# Rice's formula without the Gaussian assumption: crossings and summits of a polished surface

**Question.** A line scan across a polished metal film on a wafer gives a height profile $h(x)$. (a) Derive the densities of level crossings and of summits, and identify where Gaussian statistics enter. (b) Find the first correction for a weakly non-Gaussian profile. (c) Solve a skewed model profile in closed form. (d) Evaluate the corrections for that model.

## (a) Where the assumption enters

Let $h(x)$ be stationary, of zero mean and continuously differentiable (twice where summits are counted), with covariance $C(x)=\langle h(0)h(x)\rangle$. The spectral moments

$$m_0=C(0)=\langle h^2\rangle,\quad m_2=-C''(0)=\langle h'^2\rangle,\quad m_4=C^{(4)}(0)=\langle h''^2\rangle$$

are taken to be finite and nonzero.

Each upward passage through the level $u$ adds 1 to $\int\delta(h-u)\,h'\,\Theta(h')\,dx$, where $\Theta$ is the unit step. Suppose that height and slope $s=h'$ have a continuous joint density $p(h,s)$ and that the average may be taken under the integral. The mean number of up-crossings per unit length is then

$$\nu(u)=\int_0^\infty s\,p(u,s)\,ds. \tag{1}$$

Stationarity gives $\langle hh'\rangle=\tfrac12\,d\langle h^2\rangle/dx=0$, so height and slope at one point are uncorrelated. No Gaussian property has been used so far.

**The Gaussian assumption enters in the choice of $p$.** It fixes the shapes of the height and slope distributions, and it makes the two uncorrelated variables independent:

$$p(u,s)=\frac{1}{2\pi\sqrt{m_0m_2}}\exp\left(-\frac{u^2}{2m_0}-\frac{s^2}{2m_2}\right).$$

Inserting this in (1) gives Rice's formula,

$$\nu_G(u)=\frac1{2\pi}\sqrt{\frac{m_2}{m_0}}\;e^{-v^2/2},\qquad v=\frac{u}{\sqrt{m_0}}. \tag{2}$$

Up- and down-crossings alternate, so the zero-crossing density is $N_0=2\nu(0)$. A summit, meaning a local maximum of the profile, is an up-crossing of zero by $-h'$, whose moments are $m_2$ and $m_4$. The Gaussian zero-crossing and summit densities are therefore

$$N_{0,G}=\frac1\pi\sqrt{\frac{m_2}{m_0}},\qquad N_{s,G}=\frac1{2\pi}\sqrt{\frac{m_4}{m_2}}. \tag{3}$$

Below, the subscript $G$ means (2) or (3) evaluated with the true moments of the profile, whether or not it is Gaussian.

## (b) The first correction

Define $z=h/\sqrt{m_0}$ and $y=h'/\sqrt{m_2}$, which are uncorrelated and have unit variance. Assume that their cumulants of order $n\ge3$ are of order $\varepsilon^{n-2}$, with $\varepsilon$ small, and that the expansion in $\varepsilon$ may be integrated term by term. Since the means vanish, the third cumulants are $\kappa_{jl}=\langle z^jy^l\rangle$ with $j+l=3$. The characteristic function is

$$\langle e^{i(kz+qy)}\rangle=e^{-(k^2+q^2)/2}\left[1+\sum_{j+l=3}\kappa_{jl}\frac{(ik)^j(iq)^l}{j!\,l!}+O(\varepsilon^2)\right].$$

Stationarity removes one term, because $\langle h^2h'\rangle=\tfrac13\,d\langle h^3\rangle/dx=0$ gives $\kappa_{21}=0$. Write $S=\kappa_{30}$ for the skewness of the height and $K=\kappa_{12}$ for the correlation of height with squared slope.

Fourier inversion turns $ik$ into $-\partial_z$ and $iq$ into $-\partial_y$. For the standard normal density $\phi$ one has $(-d/dz)^n\phi=H_n\phi$, with $H_1=z$, $H_2=z^2-1$ and $H_3=z^3-3z$. The joint density of $z$ and $y$ becomes

$$P(z,y)=\phi(z)\phi(y)\left[1+\frac S6H_3(z)+\frac K2\,zH_2(y)+\frac{\kappa_{03}}6H_3(y)+O(\varepsilon^2)\right].$$

In these variables (1) reads $\nu=\sqrt{m_2/m_0}\int_0^\infty yP(v,y)\,dy$. The integrals needed are

$$\int_0^\infty y\,\phi\,dy=\int_0^\infty yH_2\,\phi\,dy=\frac1{\sqrt{2\pi}},\qquad\int_0^\infty yH_3\,\phi\,dy=0.$$

The slope skewness $\kappa_{03}$ drops out, leaving

$$\boxed{\frac{\nu(u)}{\nu_G(u)}=1+\frac S6\,(v^3-3v)+\frac K2\,v+O(\varepsilon^2).} \tag{4}$$

The term in $S$ corrects the probability of finding the surface at height $u$. The term in $K$ corrects the independence of height and slope: to first order, the mean of $y^2$ at height $z=v$ is $1+Kv$.

Both terms vanish at $v=0$, so **the zero-crossing density has no first-order correction**. If the pair $(h',h'')$ meets the same premises, (4) applies to $-h'$ at level zero, and **the summit density has none either**. Their leading corrections require the second order, which part (c) supplies for one model.

## (c) A skewed model profile

Let $g(x)$ be a stationary Gaussian process of zero mean, unit variance and covariance $\rho(x)=e^{-x^2/2\ell^2}$. Assume that the polished film has the profile

$$h=A(1-w),\qquad w=e^{-ag-a^2/2},\qquad A>0,\quad a>0.$$

The height increases with $g$ at a decreasing rate. Hills are thus flattened below a ceiling $A$, and valleys are deepened.

**Moments.** Put $b=e^{a^2}$. For a zero-mean Gaussian variable $X$, $\langle e^X\rangle=e^{\langle X^2\rangle/2}$. Hence $\langle w^n\rangle=b^{n(n-1)/2}$, $\langle h\rangle=0$ and $C(x)=A^2\,(e^{a^2\rho(x)}-1)$. Differentiation at $x=0$ gives

$$m_0=A^2(b-1),\qquad m_2=\frac{A^2a^2b}{\ell^2},\qquad m_4=\frac{3A^2a^2b\,(1+a^2)}{\ell^4}.$$

Next, $\langle h^3\rangle=-A^3(b^3-3b+2)$. Since $h'=Aawg'$, with $g'$ independent of $g$ at the same point, $\langle hh'^2\rangle=A^3a^2(b-b^3)/\ell^2$. Normalising,

$$S=-(b+2)\sqrt{b-1},\qquad K=-(b+1)\sqrt{b-1}. \tag{5}$$

For small $a$ these tend to $-3a$ and $-2a$, so $a$ plays the role of $\varepsilon$.

**Crossings.** For $u<A$, the profile crosses $u$ upward where $g$ crosses upward through

$$g_u=-\frac1a\left[\ln\left(1-v\sqrt{b-1}\right)+\frac{a^2}2\right].$$

Formula (2) holds for $g$, so $\nu(u)=e^{-g_u^2/2}/(2\pi\ell)$. Dividing by $\nu_G$,

$$\frac{\nu(u)}{\nu_G(u)}=\sqrt{\frac{1-e^{-a^2}}{a^2}}\;\exp\frac{v^2-g_u^2}{2}. \tag{6}$$

As a check, $g_u=v+\tfrac a2(v^2-1)+O(a^2)$ turns (6) into $1-\tfrac a2(v^3-v)+O(a^2)$. Equation (4) gives the same with $S=-3a$ and $K=-2a$.

At the mean level $g_u=-a/2$, and (6) yields

$$\frac{N_0}{N_{0,G}}=e^{-a^2/8}\sqrt{\frac{1-e^{-a^2}}{a^2}}=1-\frac{S^2}{24}+O(a^4). \tag{7}$$

**Summits.** Because $h$ increases with $g$, the two have their maxima at the same positions. The second and fourth spectral moments of $g$ are $1/\ell^2$ and $3/\ell^4$, so $N_s=\sqrt3/(2\pi\ell)$. Comparison with (3) gives

$$\frac{N_s}{N_{s,G}}=\frac1{\sqrt{1+a^2}}=1-\frac{S^2}{18}+O(a^4). \tag{8}$$

The coefficients in (7) and (8) belong to this model.

## (d) Size of the corrections

Take the assumed values $\sqrt{m_0}$ = 0.5 nm, $\ell$ = 200 nm and $a$ = 0.1. All the following numbers are results for the model film. Its ceiling is $A$ = 4.99 nm, and (5) gives $S$ = −0.302 and $K$ = −0.202.

| Density | Gaussian formula (3), per µm | Model, per µm | Deficit relative to (3) | Deficit from the $S^2$ term |
|---|---|---|---|---|
| Zero crossings | 1.596 | 1.590 | 0.374 % | 0.379 % |
| Summits | 1.385 | 1.378 | 0.496 % | 0.506 % |

In this model the first-order term is $-\tfrac a2(v^3-v)$, which contributes except at $v=0$ and $v=\pm1$:

| $v$ | $\nu_G$, per µm | $\nu/\nu_G$ to first order, (4) | $\nu/\nu_G$ in closed form, (6) |
|---|---|---|---|
| −2 | 0.108 | 1.302 | 1.265 |
| 0 | 0.798 | 1.000 | 0.996 |
| 1 | 0.484 | 1.000 | 0.991 |
| 2 | 0.108 | 0.698 | 0.673 |
| 3 | 0.00886 | -0.208 | 0.178 |

At $v=2$ the crossing density lies 33 % below the Gaussian value, against 30 % predicted by (4). At $v=-2$ it lies above the Gaussian value. At $v=3$ the truncated factor (4) is negative and cannot represent a density, so (6) must be used there.

The level $v$ runs from $-3$ to $3$ in the plot, which compares the closed form (6) for $\nu/\nu_G$ with the first-order result (4) at $a$ = 0.1. Both stay close to the Gaussian value 1 for $|v|\le1$, but farther out deep valleys are crossed more often, and high levels less often, than (2) predicts. The first-order curve follows this trend until it falls through zero just below $v=3$, whereas the closed form remains positive.

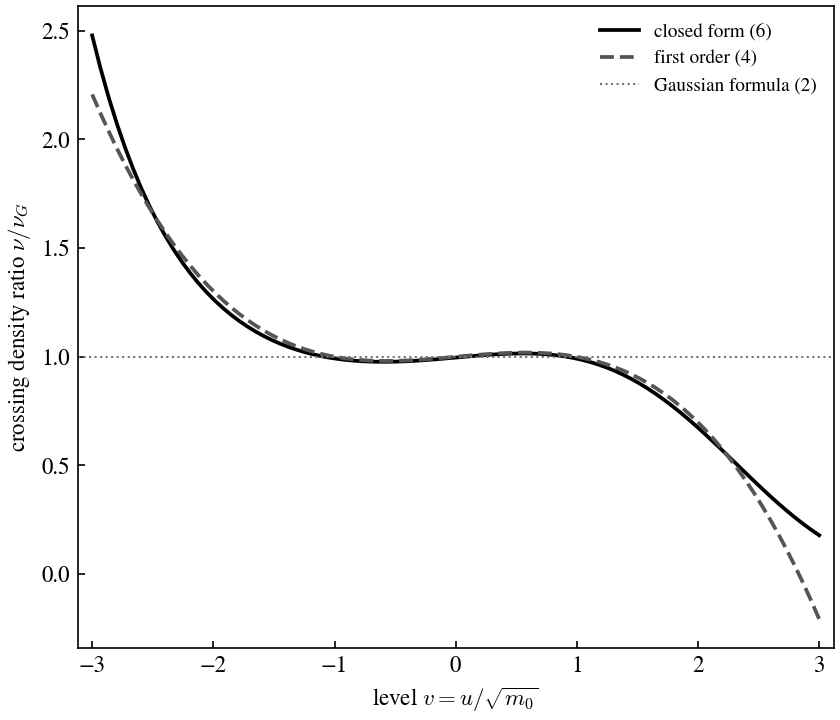

**Answer.** For the model film, Rice's Gaussian formulas overestimate the zero-crossing and summit densities by less than 1 %, the errors being of second order in the skewness. The error at two rms heights above the mean is of first order, and there the crossing density is about a third lower than the Gaussian value. Agreement of the zero-crossing and summit densities with (3) to within 1 % therefore does not establish the same accuracy of (2) at high levels.